\section*{Surface field in n-Si under an erbium silicide contact}

\subsection*{Problem}

A planar erbium silicide contact on uniformly doped n-type silicon is in thermal equilibrium. The silicon bands bend upward towards the contact, so electrons are depleted there. The data are:
\begin{itemize}
\item band bending at the interface: $\psi_s = 0.1\ \mathrm{V}$;
\item donor density: $N_D = 10^{16}\ \mathrm{cm^{-3}}$;
\item temperature: $T = 300\ \mathrm{K}$;
\item static dielectric constant of silicon: $\varepsilon_r = 11.7$ (compiled value at 300 K, Ioffe Institute).
\end{itemize}
Take all donors as ionised, the electrons as nondegenerate, and the hole density as zero. The silicon extends far enough to become neutral and field-free.

\begin{enumerate}
\item[(a)] Derive the magnitude $E_s$ of the electric field in the silicon at the interface, keeping the free electrons in the space charge, and evaluate it.
\item[(b)] Compare $E_s$ with the depletion approximation, first with $\psi_s$ and then with $\psi_s - kT/q$ as the band bending.
\item[(c)] Find the depth at which the band bending has fallen to $kT/q$, and the fraction of the space charge that lies deeper than this.
\end{enumerate}

\subsection*{Conventions}

The interface is at $x=0$ and the silicon fills $x>0$. The elementary charge $q$ is positive, $\varepsilon=\varepsilon_r\varepsilon_0$, and $V_T=kT/q$. With $\phi$ the electrostatic potential, the band bending is
\begin{equation}
\psi(x)=\phi(\infty)-\phi(x), \qquad E_c(x)=E_c(\infty)+q\psi(x).
\end{equation}
Thus $\psi$ is positive in depletion, equals $\psi_s$ at the interface and tends to zero in the bulk.

\subsection*{Solution}

\paragraph{(a) The surface field.}
In equilibrium the Fermi level is flat. Raising the conduction band by $q\psi$ therefore lowers the nondegenerate electron density by a Boltzmann factor. Bulk neutrality sets the density there to $N_D$, so
\begin{equation}
n(x)=N_D\,e^{-\psi(x)/V_T}.
\end{equation}
The charge density is $\rho=q(N_D-n)$. Poisson's equation $\phi''=-\rho/\varepsilon$ becomes, with $\psi''=-\phi''$,
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN_D}{\varepsilon}\left(1-e^{-\psi/V_T}\right).
\end{equation}
Multiply by $d\psi/dx$ and integrate from $x$ into the bulk, where both $\psi$ and $d\psi/dx$ vanish:
\begin{equation}
\frac12\left(\frac{d\psi}{dx}\right)^2
=\frac{qN_D}{\varepsilon}\int_0^{\psi}\left(1-e^{-s/V_T}\right)ds
=\frac{qN_D}{\varepsilon}\left[\psi-V_T\left(1-e^{-\psi/V_T}\right)\right].
\end{equation}
The integrand is positive for $s>0$, so the slope cannot vanish while $\psi>0$. Since $\psi$ falls to zero in the bulk, the slope is negative throughout. The field component $-d\phi/dx=d\psi/dx$ is then negative as well: the field points from the silicon towards the silicide. Its magnitude where the band bending is $\psi$ is
\begin{equation}
E(\psi)=\sqrt{\frac{2qN_D}{\varepsilon}\left[\psi-V_T\left(1-e^{-\psi/V_T}\right)\right]},
\qquad E_s=E(\psi_s).
\end{equation}

The formula can be checked at small band bending. For $\psi_s\ll V_T$ the bracket tends to $\psi_s^2/(2V_T)$, which gives
\begin{equation}
E_s\to\frac{\psi_s}{L_D},\qquad L_D=\sqrt{\frac{\varepsilon V_T}{qN_D}}.
\end{equation}
This is the surface field of $\psi=\psi_s e^{-x/L_D}$, the decaying solution of the linearised equation $\psi''=\psi/L_D^2$.

Now insert the data. The thermal voltage is $V_T=25.85\ \mathrm{mV}$, so $\psi_s/V_T=3.868$ and the electron density at the interface is $0.0209\,N_D$. The two factors under the root are
\begin{equation}
\frac{2qN_D}{\varepsilon}=30.93\ \mathrm{V\,\mu m^{-2}},
\end{equation}
\begin{equation}
\psi_s-V_T\left(1-e^{-\psi_s/V_T}\right)=0.07469\ \mathrm{V}.
\end{equation}
Their product has the unit $\mathrm{V^2\,\mu m^{-2}}$, and its root is
\begin{equation}
E_s=1.520\ \mathrm{V\,\mu m^{-1}}.
\end{equation}

\paragraph{(b) Comparison with the depletion approximation.}
The depletion approximation sets $\rho=qN_D$ for $0<x<W$ and $\rho=0$ beyond. The field magnitude is then $qN_D(W-x)/\varepsilon$ inside the layer. Integrating it over the layer gives
\begin{equation}
\psi_s=\frac{qN_DW^2}{2\varepsilon},\qquad
E_{\mathrm{dep}}=\frac{qN_DW}{\varepsilon}=\sqrt{\frac{2qN_D\psi_s}{\varepsilon}}.
\end{equation}
For the present data $W=113.7\ \mathrm{nm}$ and $E_{\mathrm{dep}}=1.759\ \mathrm{V\,\mu m^{-1}}$. This is 15.7\% above $E_s$.

The difference comes from the electrons left in the space-charge region. In the first integral they subtract
\begin{equation}
\int_0^{\psi_s}e^{-s/V_T}\,ds=V_T\left(1-e^{-\psi_s/V_T}\right)
\end{equation}
from $\psi_s$. When $\psi_s\gg V_T$ the exponential on the right can be dropped, and the subtraction becomes $V_T$:
\begin{equation}
E_{\mathrm{shift}}=\sqrt{\frac{2qN_D}{\varepsilon}\left(\psi_s-\frac{kT}{q}\right)}.
\end{equation}
Here $E_{\mathrm{shift}}=1.514\ \mathrm{V\,\mu m^{-1}}$, which is 0.36\% below $E_s$. The dropped term $V_Te^{-\psi_s/V_T}$ is $0.540\ \mathrm{mV}$. Because this term is positive and smaller than $V_T$, the three fields obey
\begin{equation}
E_{\mathrm{shift}}<E_s<E_{\mathrm{dep}}
\end{equation}
whenever $\psi_s>V_T$.

The band bending $\psi_s$ is varied in the plot of the three surface fields, from just above $V_T$ upwards, with $N_D=10^{16}\ \mathrm{cm^{-3}}$, $T=300\ \mathrm{K}$ and $\varepsilon_r=11.7$ held fixed. The curve of $E_{\mathrm{shift}}$ drops well below $E_s$ near $V_T$ but has almost merged with it at the given $\psi_s$, whereas $E_{\mathrm{dep}}$ remains visibly too high over the whole range.

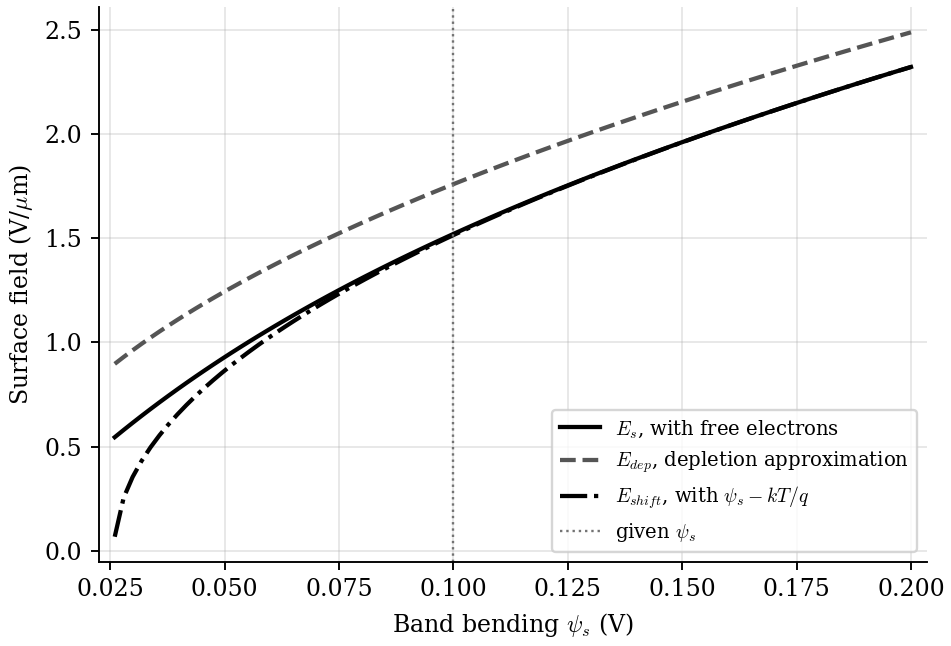

\paragraph{(c) The tail of the space charge.}
Let $x_1$ be the depth at which $\psi=V_T$. Since $d\psi/dx=-E(\psi)$, separating the variables and setting $u=\psi/V_T$ gives
\begin{equation}
x_1=\int_{V_T}^{\psi_s}\frac{d\psi}{E(\psi)}
=L_D\int_1^{\psi_s/V_T}\frac{du}{\sqrt{2\left(u-1+e^{-u}\right)}}.
\end{equation}
The length in front is $L_D=40.88\ \mathrm{nm}$ and the integral, evaluated numerically, is 1.818. Hence
\begin{equation}
x_1=74.3\ \mathrm{nm}.
\end{equation}

The charge follows without a further integral. The field vanishes in the bulk, so Gauss's law gives the charge per area deeper than any plane as $\varepsilon$ times the field magnitude at that plane. At $\psi=V_T$ the bracket in $E(\psi)$ equals $V_T/e$, where $e$ is the base of natural logarithms. The fraction of the space charge beyond $x_1$ is therefore
\begin{equation}
f=\frac{E(V_T)}{E_s}
=\sqrt{\frac{V_T/e}{\psi_s-V_T\left(1-e^{-\psi_s/V_T}\right)}}
=0.357.
\end{equation}

In the depletion approximation $\psi=\psi_s(1-x/W)^2$. The same band bending is reached at $W(1-\sqrt{V_T/\psi_s})=55.9\ \mathrm{nm}$, and the fraction beyond it is $\sqrt{V_T/\psi_s}=0.508$. The free electrons thus move the plane deeper and reduce the share of the charge behind it.

\subsection*{Results}

\begin{center}
\begin{tabular}{lll}
Quantity & With free electrons & Depletion approximation \\
\hline
Surface field ($\mathrm{V\,\mu m^{-1}}$) & 1.52 & 1.76 \\
Surface field, $\psi_s\to\psi_s-kT/q$ ($\mathrm{V\,\mu m^{-1}}$) & -- & 1.51 \\
Depth where $\psi=kT/q$ (nm) & 74.3 & 55.9 \\
Charge fraction beyond that depth & 0.357 & 0.508 \\
\end{tabular}
\end{center}